Dear colleague,

The range of a potential limits how fast its scattering phase can fall at a given wave number, and with it how large the effective range can be at a given nonzero scattering length. The six problems below derive both limits and apply them to a model of your $^6$Li pair.

Two particles of reduced mass $\mu$ collide in the s wave with energy $E=\hbar^2k^2/2\mu$, where $k>0$. Their potential $V(r)$ is real, local, central and independent of energy. It has a hard wall at $r_c$, with $0\le r_c\le R$ ($r_c=0$ means no wall), is bounded and piecewise continuous between $r_c$ and $R$, and vanishes for $r>R$. With $U=2\mu V/\hbar^2$, the radial function obeys

$$u''=(U-k^2)\,u,\qquad u(r_c)=0,\qquad u=\sin(kr+\delta)\ \text{ for } r\ge R. \tag{1}$$

A prime means $\partial/\partial r$ and a dot $\partial/\partial k$. The phase shift $\delta$ is taken continuous in $k$, and the S-matrix element is $S=e^{2i\delta}$.

## Problem 1. Analytic structure

*Express $S$ and $k\cot\delta$ through the solution at $r=R$. Show that $\delta$ is differentiable, and find the condition for $k\cot\delta$ to have a power series in $k^2$.*

**Solution.** Let $w$ solve the differential equation in (1) with $w(r_c)=0$ and $w'(r_c)=1$. These initial values do not depend on $k$, so by Poincaré's theorem $w_R=w(R)$ and $w'_R=w'(R)$ are entire functions of $k^2$. Write $w=Au$ with $A>0$, and put $\theta=kR+\delta$. Matching at $R$ gives $w_R=A\sin\theta$ and $w'_R=Ak\cos\theta$, so

$$S=e^{-2ikR}\,\frac{w'_R+ikw_R}{w'_R-ikw_R}.$$

Thus $S$ is meromorphic in $k$. For real $k>0$ the numbers $w_R$ and $w'_R$ are real, and they cannot vanish together, since $w$ would then vanish identically. Hence $A$ and $\delta$ are smooth functions of $k$.

Expanding the sine and cosine of $\delta=\theta-kR$ gives $k\cot\delta=N/D$, where

$$N=w'_R\cos kR+kw_R\sin kR,\qquad D=A\sin\delta=w_R\cos kR-w'_R\,\frac{\sin kR}{k}.$$

Both are entire in $k^2$. If $D\neq0$ at $k=0$, their ratio has the convergent expansion

$$k\cot\delta=-\frac1a+\frac12 r_e k^2+O(k^4), \tag{2}$$

which defines the scattering length $a$ and the effective range $r_e$. The excluded case is $a=0$. Unitarity means $1/a=0$.

## Problem 2. The Wigner bound

*Find a lower bound on $d\delta/dk$ and translate it into a bound on the time delay.*

**Solution.** Differentiating (1) with respect to $k$ gives $\dot u''=(U-k^2)\dot u-2ku$. The potential drops out of the combination

$$\left(u'\dot u-u\dot u'\right)'=u''\dot u-u\dot u''=2ku^2 .$$

Integrate this from $r_c$ to $R$. At $r_c$ both $u$ and $\dot u$ vanish. At $R$ the exterior solution gives

$$u=\sin\theta,\quad u'=k\cos\theta,\quad \dot u=(R+\dot\delta)\cos\theta,\quad \dot u'=\cos\theta-k(R+\dot\delta)\sin\theta,$$

so that $u'\dot u-u\dot u'=k(R+\dot\delta)-\tfrac12\sin2\theta$. Dividing by $k$,

$$\frac{d\delta}{dk}=-R+\frac{\sin(2kR+2\delta)}{2k}+2\int_{r_c}^R u^2\,dr. \tag{3}$$

Since $u$ is real, the integral is not negative, and the sine is at least $-1$. This is Wigner's bound:

$$\boxed{\;\frac{d\delta}{dk}\ \ge\ -R+\frac{\sin(2kR+2\delta)}{2k}\ \ge\ -R-\frac1{2k}\;} \tag{4}$$

The first inequality is strict for $r_c<R$. It becomes an equality for the hard sphere, $r_c=R$, whose phase is $\delta=-kR$.

To see its connection with causality, form a wave packet narrow in $k$. Outside the potential $u\propto e^{-ikr}-Se^{ikr}$, so the outgoing wave carries the phase $kr+2\delta-Et/\hbar$. This is stationary at $r=vt-2\dot\delta$, with $v=\hbar k/\mu$. The stationary-phase delay relative to free motion is therefore

$$\tau=\frac2v\frac{d\delta}{dk}\ \ge\ -\frac{2R}{v}-\frac{\hbar}{2E}. \tag{5}$$

The outgoing packet can lead one reflected from a hard sphere of radius $R$ by at most $\hbar/2E$.

## Problem 3. The threshold limit

*For $a\ne0$, turn the first inequality in (4) into a bound on $r_e$.*

**Solution.** Use the integral

$$2\int_0^R\sin^2(kr+\delta)\,dr=R-\frac{\sin2\theta-\sin2\delta}{2k}$$

to rewrite (3) as

$$\dot\delta=\frac{\sin2\delta}{2k}-2\int_0^R\sin^2(kr+\delta)\,dr+2\int_{r_c}^Ru^2\,dr .$$

Insert this into $d(k\cot\delta)/dk=\cot\delta-k\dot\delta/\sin^2\delta$. The first term of $\dot\delta$ cancels $\cot\delta$, leaving

$$\frac{d(k\cot\delta)}{d(k^2)}=\int_0^R\psi_k^2\,dr-\int_{r_c}^R\phi_k^2\,dr,$$

where $\psi_k=\sin(kr+\delta)/\sin\delta=\cos kr+\cot\delta\,\sin kr$ and $\phi_k=u/\sin\delta=w/D$.

As $k\to0$, (2) shows that the left side tends to $r_e/2$ and that $\psi_k\to1-r/a$. The function $\phi_k$ tends to the zero-energy solution $\phi$ that joins $1-r/a$ at $R$. Both limits are uniform on the finite intervals, so

$$r_e=2\left[R-\frac{R^2}{a}+\frac{R^3}{3a^2}\right]-2\int_{r_c}^R\phi^2\,dr. \tag{6}$$

The last integral is the threshold form of the one dropped in (4). Dropping it again gives

$$\boxed{\;r_e\le2\left[R-\frac{R^2}{a}+\frac{R^3}{3a^2}\right]\;} \tag{7}$$

The hard sphere, with $a=R$ and $r_e=2R/3$, gives equality.

At unitarity $\phi(R)=1$, which requires $r_c<R$ and makes the integral positive. Equation (2) then gives $\delta=\pi/2-r_ek/2+O(k^3)$ modulo $\pi$, and you have

$$r_e<2R,\qquad \left.\frac{d\delta}{dk}\right|_{k\to0}=-\frac{r_e}{2}>-R. \tag{8}$$

## Problem 4. A truncated van der Waals tail at unitarity

*Let $V=-C_6/r^6$ for $r_c<r<R$, with $C_6>0$ and $r_c>0$. Where must the wall stand to make $1/a=0$?*

**Solution.** Define

$$\beta=\left(\frac{2\mu C_6}{\hbar^2}\right)^{1/4},\qquad x=\frac{\beta^2}{2r^2},\qquad X=\frac{\beta^2}{2R^2}.$$

The zero-energy equation is $\phi''=-\beta^4\phi/r^6$. The substitution $\phi=\sqrt r\,Z(x)$ turns it into Bessel's equation of order $1/4$, with solutions $J_{1/4}$ and $Y_{1/4}$. Unitarity requires $\phi(R)=1$ and $\phi'(R)=0$, and these conditions are met by

$$\phi=\frac{\pi X}{2}\sqrt{\frac rR}\,\Big[J_{5/4}(X)\,Y_{1/4}(x)-Y_{5/4}(X)\,J_{1/4}(x)\Big]. \tag{9}$$

The value at $R$ follows from $J_{\nu+1}(X)Y_\nu(X)-J_\nu(X)Y_{\nu+1}(X)=2/(\pi X)$. For the slope, use $d(x^{-\nu}Z_\nu)/dx=-x^{-\nu}Z_{\nu+1}$, which holds for $Z=J$ and $Z=Y$, together with $dx/dr=-2x/r$:

$$\phi'=\frac{\pi Xx}{r}\sqrt{\frac rR}\,\Big[J_{5/4}(X)\,Y_{5/4}(x)-Y_{5/4}(X)\,J_{5/4}(x)\Big]. \tag{10}$$

This vanishes at $x=X$.

The wall must stand at a node of (9). Write $J_{5/4}(X)=M\cos\chi$ and $Y_{5/4}(X)=M\sin\chi$, with $M>0$. For large $x$ the bracket in (9) approaches $M\sqrt{2/(\pi x)}\,\sin(x-3\pi/8-\chi)$. There are thus infinitely many nodes $r_1>r_2>\dots$, accumulating at the origin, and each choice $r_c=r_n$ puts the pair at unitarity.

## Problem 5. The effective range of the tail

*Find the effective range $r_e^{(n)}$ for the wall at $r_n$, and its limit for $n\to\infty$. Can the factor 2 in (8) be lowered?*

**Solution.** Differentiating and using $\phi''=-\beta^4\phi/r^6$ verifies that

$$\frac{d}{dr}\left[\left(r+\frac{\beta^4}{3r^3}\right)\phi^2-r^2\phi\phi'+\frac{r^3}{3}\phi'^2\right]=\phi^2 .$$

The bracket equals $R+\beta^4/(3R^3)$ at $R$ and $r_n^3\phi'(r_n)^2/3$ at the wall. Equation (6) with $1/a=0$ becomes

$$r_e^{(n)}=\frac23\left[r_n^3\,\phi'(r_n)^2-\frac{\beta^4}{R^3}\right]. \tag{11}$$

For large $x$ the bracket in (10) approaches $-M\sqrt{2/(\pi x)}\,\cos(x-3\pi/8-\chi)$, and at the nodes the squared cosine tends to 1. Hence $r_n^3\phi'(r_n)^2\to\pi XM^2\beta^4/(2R^3)$, and

$$r_e^{(\infty)}=\frac{2\beta^4}{3R^3}\left\{\frac{\pi X}{2}\Big[J_{5/4}^2(X)+Y_{5/4}^2(X)\Big]-1\right\}. \tag{12}$$

Moving the wall to a deeper node enlarges the integral in (6) without changing $\phi$. All walls therefore satisfy

$$r_e^{(\infty)}<r_e^{(n)}\le r_e^{(1)}<2R .$$

Now remove the cut by letting $R\to\infty$, so that $X\to0$. With $Y_{5/4}(X)\sim-\Gamma(5/4)\,(2/X)^{5/4}/\pi$, expression (12) tends to the finite value

$$r_*=\frac{\Gamma(1/4)^2}{3\pi}\,\beta. \tag{13}$$

In the opposite limit $X\to\infty$, the phase $\chi$ approaches $X-7\pi/8$ modulo $2\pi$, and the bracket in (9) becomes proportional to $\cos(x-X)$. The outermost node then has $x-X\to\pi/2$, so $r_1/R\to1$. Between $r_1$ and $R$ the function $\phi$ is concave and rises from 0 to 1, so (6) gives $r_e^{(1)}>2r_1$. Consequently $r_e^{(1)}/2R\to1$, and no smaller factor can replace the 2 in (8).

Equations (11) and (12) connect these two limits, and the figure shows $r_e^{(1)}$ and $r_e^{(\infty)}$ at unitarity against the cut radius $R$, with all lengths in units of $\beta$. Every other wall gives an effective range in the narrow strip between the two curves. For a short cut $r_e^{(1)}$ runs just below the bound $2R$, while for a long cut both curves level off far below it and $r_e^{(\infty)}$ approaches $r_*$.

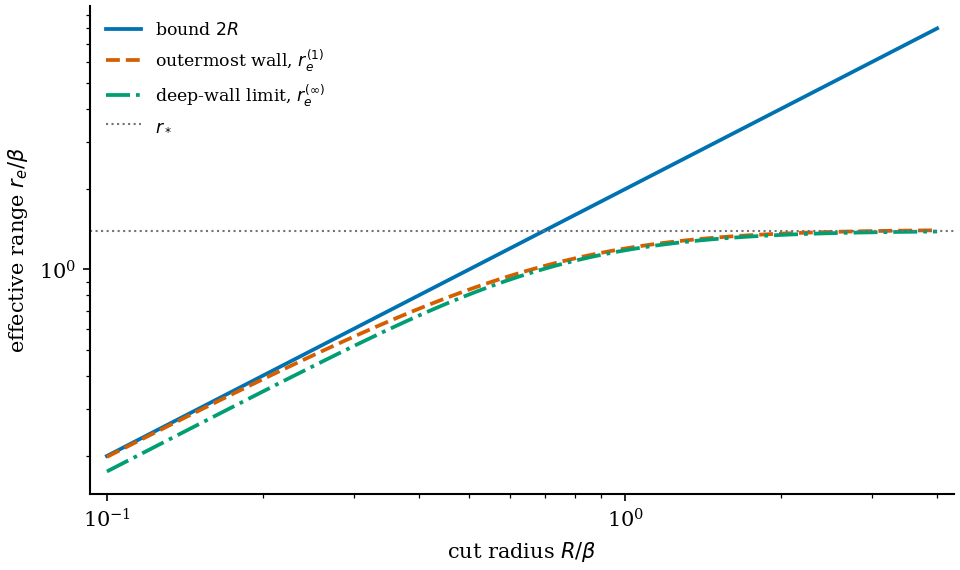

## Problem 6. The lithium-6 pair

*Treat two $^6$Li atoms in different internal states as distinguishable particles in a single channel, each of mass 6.015 amu. Use the potential of Problem 4 at unitarity, with an assumed coefficient $C_6$ of 1400 $E_ha_0^6$, where $E_h$ is the hartree and $a_0$ the Bohr radius. Compare the effective range with its bound for several cuts, and evaluate the bounds on the phase slope for $R=\beta$. What range must a potential have to reproduce $r_*$?*

**Solution.** The numbers that follow belong to this model with its assumed $C_6$. The reduced mass is half the atomic mass, which gives $\beta$ = 3.31 nm. By (13), $r_*$ is 1.39 times $\beta$, or 4.62 nm.

The outermost node of (9) and the effective ranges (11) and (12) are:

| $R/\beta$ | $r_1$ (nm) | $r_e^{(\infty)}$ (nm) | $r_e^{(1)}$ (nm) | Bound $2R$ (nm) | $r_e^{(1)}/2R$ |
|---|---|---|---|---|---|
| 1/4 | 0.754 | 1.44 | 1.58 | 1.66 | 0.954 |
| 1/2 | 1.19 | 2.67 | 2.78 | 3.31 | 0.841 |
| 1 | 1.38 | 3.91 | 3.97 | 6.62 | 0.599 |
| 2 | 1.40 | 4.46 | 4.51 | 13.2 | 0.340 |
| 4 | 1.40 | 4.59 | 4.64 | 26.5 | 0.175 |

Every row obeys (8), and the fraction of the bound that is reached falls from row to row. In the last row $r_e^{(\infty)}$ lies within one percent of $r_*$.

For $R=\beta$ and the wall at $r_1$, the threshold slope of the phase is −1.98 nm, above the limit of −3.31 nm set by (8). At $k=1/\beta$ the collision energy divided by Boltzmann's constant is 7.35 mK. There the second inequality in (4) gives $d\delta/dk\ge$ −4.97 nm, and (5) limits the time advance to 1.56 ns, wherever the wall stands.

Finally, read (8) as a condition on the range. Any potential that meets our premises and has the effective range $r_*$ at unitarity must satisfy

$$R>\frac{r_*}{2}=\frac{\Gamma(1/4)^2}{6\pi}\,\beta .$$

The cuts at $\beta/4$ and $\beta/2$ violate this condition, so no reshaping of the potential inside them can restore $r_*$. To give your model pair that effective range, the interaction must extend beyond 2.31 nm.

With best wishes,
your colleague in theory